**Noise amplification in resolving arsine and phosphine on two cross-sensitive cells**

**Statement**

An array of m ≥ 2 channels responds linearly to two gases, with response vectors s₁ and s₂. The noise in the channels is independent, with zero mean and the same standard deviation s₀. The least-squares estimate ĉ₁ of the concentration of gas 1 then has the standard error

SE(ĉ₁) = s₀ / (|s₁| sin θ),  0 < θ < π,

where θ is the angle between s₁ and s₂. Exchanging the gases gives SE(ĉ₂) = s₀ / (|s₂| sin θ).

If c₂ is known, subtracting c₂s₂ from the readings leaves a fit with one unknown, whose standard error is s₀/|s₁|. The factor 1/sin θ is therefore the noise amplification caused by having to determine both gases.

At fixed s₀ and |s₁| the error grows without bound as θ approaches 0 or π. At any angle strictly between these limits both concentrations are still determined, with a finite error. At θ = 0 or π they are not separately determined at all.

**Conventions and premises**

Gas 1 is arsine, AsH₃, and gas 2 is phosphine, PH₃. Their concentrations c₁ and c₂ are mole fractions in ppb. Channel i delivers a current in nA, from which the known zero-gas current has been subtracted. The readings form the vector

y = c₁s₁ + c₂s₂ + n.

The components of s₁ and s₂ are known sensitivities in nA/ppb, and n is the noise vector. A dot denotes the scalar product, |s| = √(s·s) is the length of a vector, and s₁·s₂ = |s₁||s₂| cos θ defines the angle. E denotes the mean over the noise, and ᵀ the transpose. The estimates minimise the sum of squares

Q(c₁, c₂) = |y − c₁s₁ − c₂s₂|²

over all real c₁ and c₂, without a constraint on their signs.

**First derivation: normal equations and covariance matrix**

Setting the derivatives of Q with respect to c₁ and c₂ to zero gives

|s₁|² ĉ₁ + (s₁·s₂) ĉ₂ = s₁·y
(s₁·s₂) ĉ₁ + |s₂|² ĉ₂ = s₂·y.

Let A be the m × 2 matrix with columns s₁ and s₂, and let G = AᵀA. The two equations are Gĉ = Aᵀy. The determinant of G is

det G = |s₁|²|s₂|² − (s₁·s₂)² = |s₁|²|s₂|² sin²θ.

It is positive for 0 < θ < π. Since |s₁|² is positive too, G is positive definite. The matrix of second derivatives of Q is 2G, so the stationary point is the unique minimum:

ĉ = G⁻¹Aᵀy.

Inserting y = Ac + n gives the estimation error

ĉ − c = G⁻¹Aᵀn.

Its mean is zero because E[n] = 0. Independent noise of equal variance has E[nnᵀ] = s₀²I, where I is the unit matrix. The covariance matrix of the estimates is therefore

Cov(ĉ) = G⁻¹Aᵀ(s₀²I)AG⁻¹ = s₀²G⁻¹.

Inverting the 2 × 2 matrix gives its elements:

Var(ĉ₁) = s₀²|s₂|² / det G = s₀² / (|s₁|² sin²θ)
Var(ĉ₂) = s₀²|s₁|² / det G = s₀² / (|s₂|² sin²θ)
Cov(ĉ₁, ĉ₂) = −s₀²(s₁·s₂) / det G = −s₀² cos θ / (|s₁||s₂| sin²θ).

Since sin θ is positive, the square root of the first line is the stated result. ∎

**Second derivation: removing the phosphine direction**

This route needs neither the normal equations nor a matrix inverse. Let e = s₂/|s₂| be the unit vector along the phosphine response, and let

p = s₁ − (s₁·e)e

be the part of the arsine response perpendicular to it. Its squared length is

|p|² = |s₁|² − (s₁·e)² = |s₁|²(1 − cos²θ) = |s₁|² sin²θ.

Let y⊥ = y − (y·e)e be the corresponding part of the readings. Splitting the residual into its parts along e and perpendicular to e, Pythagoras' theorem gives

Q = [y·e − c₁(s₁·e) − c₂|s₂|]² + |y⊥ − c₁p|².

For every value of c₁ there is a value of c₂ that makes the first square zero. The second square does not contain c₂. Minimising Q therefore reduces to minimising the second square over c₁. Because p is perpendicular to e, p·y⊥ = p·y, and

|y⊥ − c₁p|² = |y⊥|² − 2c₁(p·y) + c₁²|p|².

This parabola in c₁ has its minimum at

ĉ₁ = p·y / |p|².

The definition of p gives p·s₂ = 0 and p·s₁ = |p|². Inserting the readings leaves

ĉ₁ = c₁ + p·n / |p|².

The variances of independent terms add, so Var(p·n) = s₀² Σᵢ pᵢ² = s₀²|p|². Hence

Var(ĉ₁) = s₀²|p|² / |p|⁴ = s₀² / |p|² = s₀² / (|s₁|² sin²θ).

The square root is again the stated result. The arsine estimate uses the length |s₁| sin θ of its response that phosphine cannot imitate. ∎

**What each route assumes**

Both routes assume a linear response, known response vectors, a known zero-gas current, an unconstrained fit and 0 < θ < π. Neither uses a Gaussian distribution of the noise: means and variances suffice.

The first route uses the full noise covariance matrix s₀²I. Independence enters through the vanishing covariances between channels. In return, the route gives both variances and the covariance of the two estimates.

The second route uses the noise through the single combination p·n, which must have zero mean and variance s₀²|p|². It gives the error of gas 1 alone; the error of gas 2 requires exchanging the roles of the vectors.

The difference shows when a common fluctuation is added to the noise, n = n′ + g s₂. Here n′ has covariance s₀²I, and g is a random amplitude in ppb with zero mean and variance v, uncorrelated with n′. The channels are then correlated, and the premise E[nnᵀ] = s₀²I of the first route fails. In the second route p·s₂ = 0 gives p·n = p·n′, so SE(ĉ₁) is unchanged. The fluctuation acts as an extra phosphine concentration g and adds v to Var(ĉ₂).

**What is lost for near-parallel responses**

Consider the sum S = |s₁|ĉ₁ + |s₂|ĉ₂ and the difference D = |s₁|ĉ₁ − |s₂|ĉ₂, both in nA. The covariance matrix from the first derivation gives

Var(S) = 2s₀²(1 − cos θ) / sin²θ = 2s₀² / (1 + cos θ)
Var(D) = 2s₀²(1 + cos θ) / sin²θ = 2s₀² / (1 − cos θ).

As θ → 0, Var(S) tends to s₀² while Var(D) diverges. The response-weighted sum of the hydrides stays determined; their division into arsine and phosphine is lost.

At θ = 0, s₂ = λs₁ with λ > 0. Replacing (c₁, c₂) by (c₁ + λδ, c₂ − δ) then leaves the noise-free readings unchanged for every δ, so no processing of these readings alone can separate the gases.

**Worked model: two hydride cells**

The sensitivities and the noise below are assumed parameters of a model pair of cells.

| Quantity | Cell A | Cell B |
|---|---|---|
| Arsine sensitivity, nA/ppb (assumed) | 1.2 | 0.9 |
| Phosphine sensitivity, nA/ppb (assumed) | 1.0 | 1.1 |
| Noise s₀, nA (assumed) | 2.0 | 2.0 |

The lengths are |s₁| = 1.50 nA/ppb and |s₂| = 1.49 nA/ppb. The angle is θ = 10.9°, with sin θ = 0.188. The results are:

- Arsine error with phosphine known: 1.33 ppb.
- Arsine error with both gases unknown: 7.08 ppb.
- Phosphine error with both gases unknown: 7.14 ppb.
- Noise amplification 1/sin θ: 5.31.
- Standard error of S: 2.01 nA; of D: 21.1 nA.

With two cells the minimum of Q is zero, and the estimate can be written as ĉ₁ = w_A y_A + w_B y_B. The weights are w_A = 2.62 ppb/nA and w_B = −2.38 ppb/nA. Their opposite signs cancel the phosphine signal, whereas the independent noise contributions add in quadrature: s₀√(w_A² + w_B²) = 7.08 ppb, the arsine error listed above.

Suppose an interlock calculation allows an arsine standard error of at most 4 ppb. The result then requires

sin θ ≥ s₀ / (|s₁| × 4 ppb) = 0.333.

The model pair does not meet this condition with a single reading. Averaging N independent reading vectors at constant concentrations replaces s₀ by s₀/√N. The condition becomes N ≥ 3.13, so the smallest sufficient number is N = 4, which gives a standard error of 3.54 ppb.

The angle θ between the response vectors is varied in the plot of the arsine error for a single reading, with s₀ = 2.0 nA and |s₁| = 1.50 nA/ppb held fixed. The error is smallest for perpendicular responses, where it equals the error with phosphine known, and rises steeply towards parallel and antiparallel responses. It stays within the interlock limit from θ = 19.5° to 161°, while the model pair lies outside this range at 10.9°.

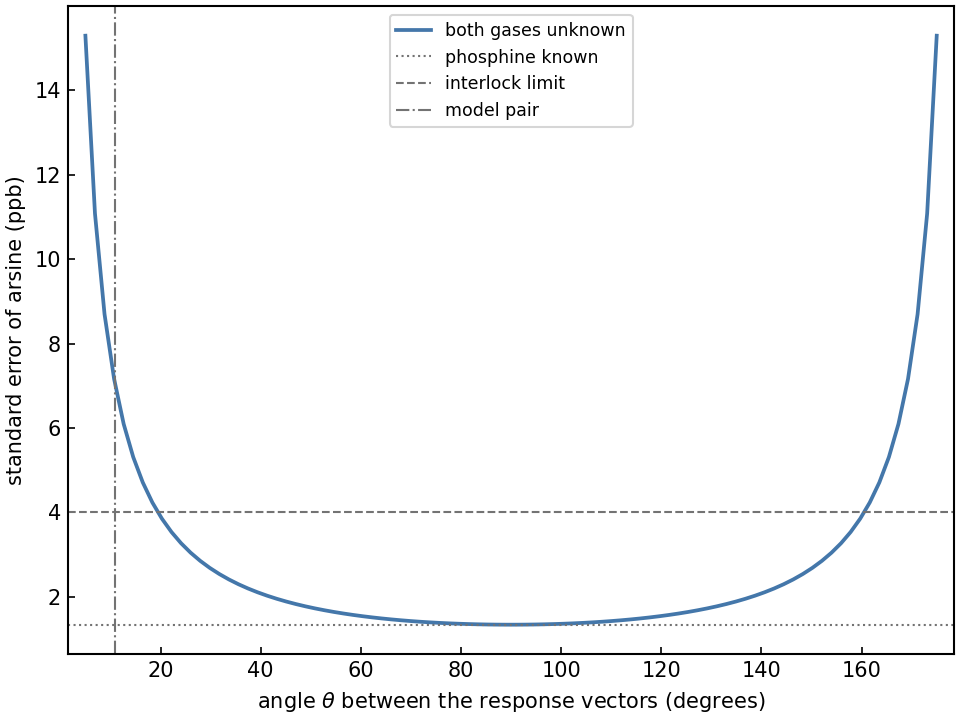

